# Two quality factors from one crossing

**Lecturer:** Here is a model silicon nitride crossing: two identical single-mode guides meeting at right angles, with a resonator at the junction. The following readings are made up for this exercise and rounded as data are. Each ± is a standard error, and the errors are independent.

- Centre frequency of the through-port peak: $f_0$ = 193.4 ± 0.1 THz
- Full width at half maximum of that peak: $W$ = 6.42 ± 0.06 THz
- Peak power transmission: $T_0$ = 0.905 ± 0.004
- Power reflection at the same frequency: $R_0$ = 0.0026 ± 0.0003

Find the loaded quality factor $Q$ and the radiation-limited one, $Q_0$.

**Student:** I can't start. Light entering the junction could turn into the other guide, and you gave me no crosstalk reading.

**Lecturer:** Symmetry settles that. Put guide 1 along $x$ and guide 2 along $y$, and describe the light by its out-of-plane electric field $E_z$. The junction has both mirror planes and looks the same after a quarter turn. It holds two resonant modes:

- mode $a$: odd under $x\to-x$, even under $y\to-y$
- mode $b$: even under $x\to-x$, odd under $y\to-y$

The quarter turn maps one onto the other, so they are degenerate. The field of guide 1 is even in $y$. What does it do to mode $b$?

**Student:** Even times odd integrates to zero, so it can't excite $b$. Likewise guide 2 is even in $x$ and can't couple to $a$. But couldn't $a$ feed $b$ through the radiation?

**Lecturer:** Their radiated fields have opposite parities too, so they are orthogonal and that route is closed. I add one premise: light passes the junction through these two modes alone, and far from resonance it is fully reflected. Then guide 1 drives $a$, $a$ feeds guide 1, and the crosstalk is zero.

**Student:** Fine. Then transmission is easy. A fraction $Q/Q_0$ of the stored energy is radiated, so $T_0=1-Q/Q_0$.

**Lecturer:** That fraction describes a mode ringing down by itself. Here a wave drives it steadily, so let's calculate. Fields vary as $e^{-i\omega t}$, $|a|^2$ is the stored energy, and $|s|^2$ is the power of a guided wave. Energy leaves at rate $\gamma=\gamma_e+\gamma_0$, where $\gamma_e$ goes into guide 1 and $\gamma_0$ into radiation, the sole loss. The mirror $x\to-x$ makes the two ports share $\gamma_e$ equally. We take the couplings as independent of frequency and choose reference planes where the off-resonant reflection is $-1$. With input $s$ at port 1,

$$\frac{da}{dt}=-\left(i\omega_0+\frac{\gamma}{2}\right)a+\sqrt{\frac{\gamma_e}{2}}\,s .$$

The outgoing waves are

$$s_1^-=-s+\sqrt{\frac{\gamma_e}{2}}\,a,\qquad s_2^-=-\sqrt{\frac{\gamma_e}{2}}\,a .$$

The minus sign in $s_2^-$ comes from the odd parity of $a$.

**Student:** In steady state, with $\delta=\omega-\omega_0$, I get

$$a=\frac{\sqrt{\gamma_e/2}\;s}{\gamma/2-i\delta},\qquad T=\frac{(\gamma_e/2)^2}{(\gamma/2)^2+\delta^2}.$$

**Lecturer:** Now use $Q=\omega_0/\gamma$ and $Q_0=\omega_0/\gamma_0$, and call their ratio $x=Q/Q_0=\gamma_0/\gamma$.

**Student:** At $\delta=0$ the amplitude ratio has magnitude $\gamma_e/\gamma=1-x$. So

$$T_0=\left(1-\frac{Q}{Q_0}\right)^2 .$$

It's squared. But where did the extra power go?

**Lecturer:** Work out the other two destinations. The reflected amplitude is $-1+\gamma_e/\gamma=-x$, so $R_0=x^2$. The radiated share is

$$\frac{\gamma_0|a|^2}{|s|^2}=\frac{2\gamma_0\gamma_e}{\gamma^2}=2x(1-x).$$

**Student:** And $(1-x)^2+x^2+2x(1-x)=1$. All right, the energy balances.

**Lecturer:** Now invert. What does the width give you?

**Student:** $T$ falls to half its peak at $\delta=\pm\gamma/2$, so the full width in angular frequency is $\gamma$. In ordinary frequency it is $W=\gamma/2\pi$. Therefore

$$Q=\frac{f_0}{W},$$

which is 30.1.

**Lecturer:** And the ratio $x$?

**Student:** I have two routes. Since $0<x<1$,

$$x_T=1-\sqrt{T_0},\qquad x_R=\sqrt{R_0}.$$

They give 0.0487 and 0.0510. They disagree! Doesn't that sink the model?

**Lecturer:** Ask first how far they may disagree. Differentiate.

**Student:** To first order in the errors,

$$\sigma_{x_T}=\frac{\sigma_T}{2\sqrt{T_0}},\qquad \sigma_{x_R}=\frac{\sigma_R}{2\sqrt{R_0}}.$$

That makes 0.0021 and 0.0029. The reflection reading has the smaller error, yet it gives the less certain $x$.

**Lecturer:** Its error is divided by $2x$, the other by $2(1-x)$. Now compare the difference with its own error.

**Student:** The difference is 0.0023, and its standard error, $\sqrt{\sigma_{x_T}^2+\sigma_{x_R}^2}$, is 0.0036. So the readings agree within one standard error. I'd average them.

**Lecturer:** With equal weights?

**Student:** Why not?

**Lecturer:** Let $x=w\,x_T+(1-w)\,x_R$. The variance is $w^2\sigma_{x_T}^2+(1-w)^2\sigma_{x_R}^2$. Setting its derivative with respect to $w$ to zero gives

$$w=\frac{\sigma_{x_R}^2}{\sigma_{x_T}^2+\sigma_{x_R}^2},\qquad \sigma_x^2=\frac{\sigma_{x_T}^2\,\sigma_{x_R}^2}{\sigma_{x_T}^2+\sigma_{x_R}^2}.$$

The second derivative is positive, so this is the minimum.

**Student:** Then $w$ is 0.662, and $x$ is 0.0495 ± 0.0017. Dividing, $Q_0=Q/x$ comes to 609.

**Lecturer:** A number without its error is half an answer.

**Student:** $Q$ is a quotient of independent readings, so its relative variances add:

$$\left(\frac{\sigma_Q}{Q}\right)^2=\left(\frac{\sigma_f}{f_0}\right)^2+\left(\frac{\sigma_W}{W}\right)^2 .$$

And $x$ comes from different readings than $Q$, so, holding $w$ fixed,

$$\left(\frac{\sigma_{Q_0}}{Q_0}\right)^2=\left(\frac{\sigma_Q}{Q}\right)^2+\left(\frac{\sigma_x}{x}\right)^2 .$$

**Lecturer:** So the answer is?

**Student:** $Q$ = 30.1 ± 0.3 and $Q_0$ = 609 ± 22. I could shrink the second error by measuring the width better.

**Lecturer:** Try it. Set the errors of $f_0$ and $W$ to zero.

**Student:** The error of $Q_0$ is still 21. So the power readings dominate. But the transmission was known to 0.44 percent! How did that get so much worse?

**Lecturer:** Follow the transmission route alone:

$$\frac{\sigma_{x_T}}{x_T}=\frac{\sqrt{T_0}}{2\left(1-\sqrt{T_0}\right)}\,\frac{\sigma_T}{T_0}.$$

The factor in front is 9.77. You are extracting a small loss from a transmission close to one, and the relative error grows as the loss shrinks.

**Student:** And if I had kept my first formula, $T_0=1-Q/Q_0$?

**Lecturer:** You would have taken $1-T_0=x(2-x)$ for $x$. From the transmission reading, that gives a $Q_0$ of 317, instead of 619 from the same reading with the squared law.

How does the inferred $Q_0$ depend on the peak transmission under each formula? The plot holds $Q$ at 30.1 and marks our reading of $T_0$. Both curves steepen as $T_0$ approaches one, and across the plotted range your first formula gives only about half the $Q_0$ of the squared law.

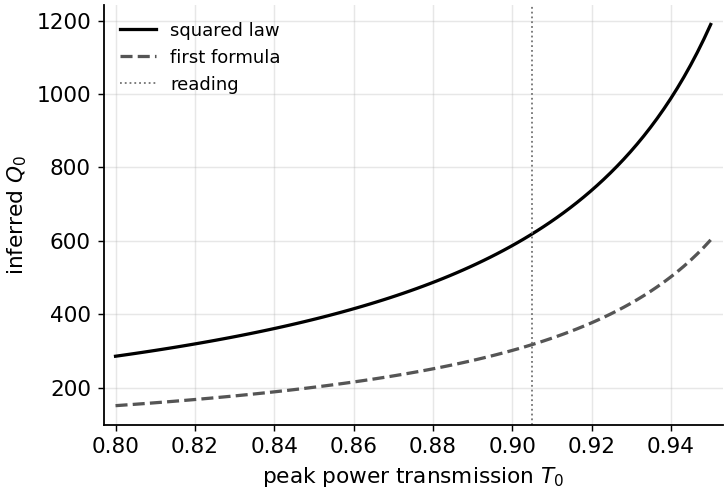

**Student:** That's far outside the error bar. Can I see the values behind the data now?

**Lecturer:** I started from $Q$ = 30 and $Q_0$ = 600, for which the squared law gives a peak transmission of 0.9025, and then shifted the readings slightly. Both of your results lie within one standard error of those values.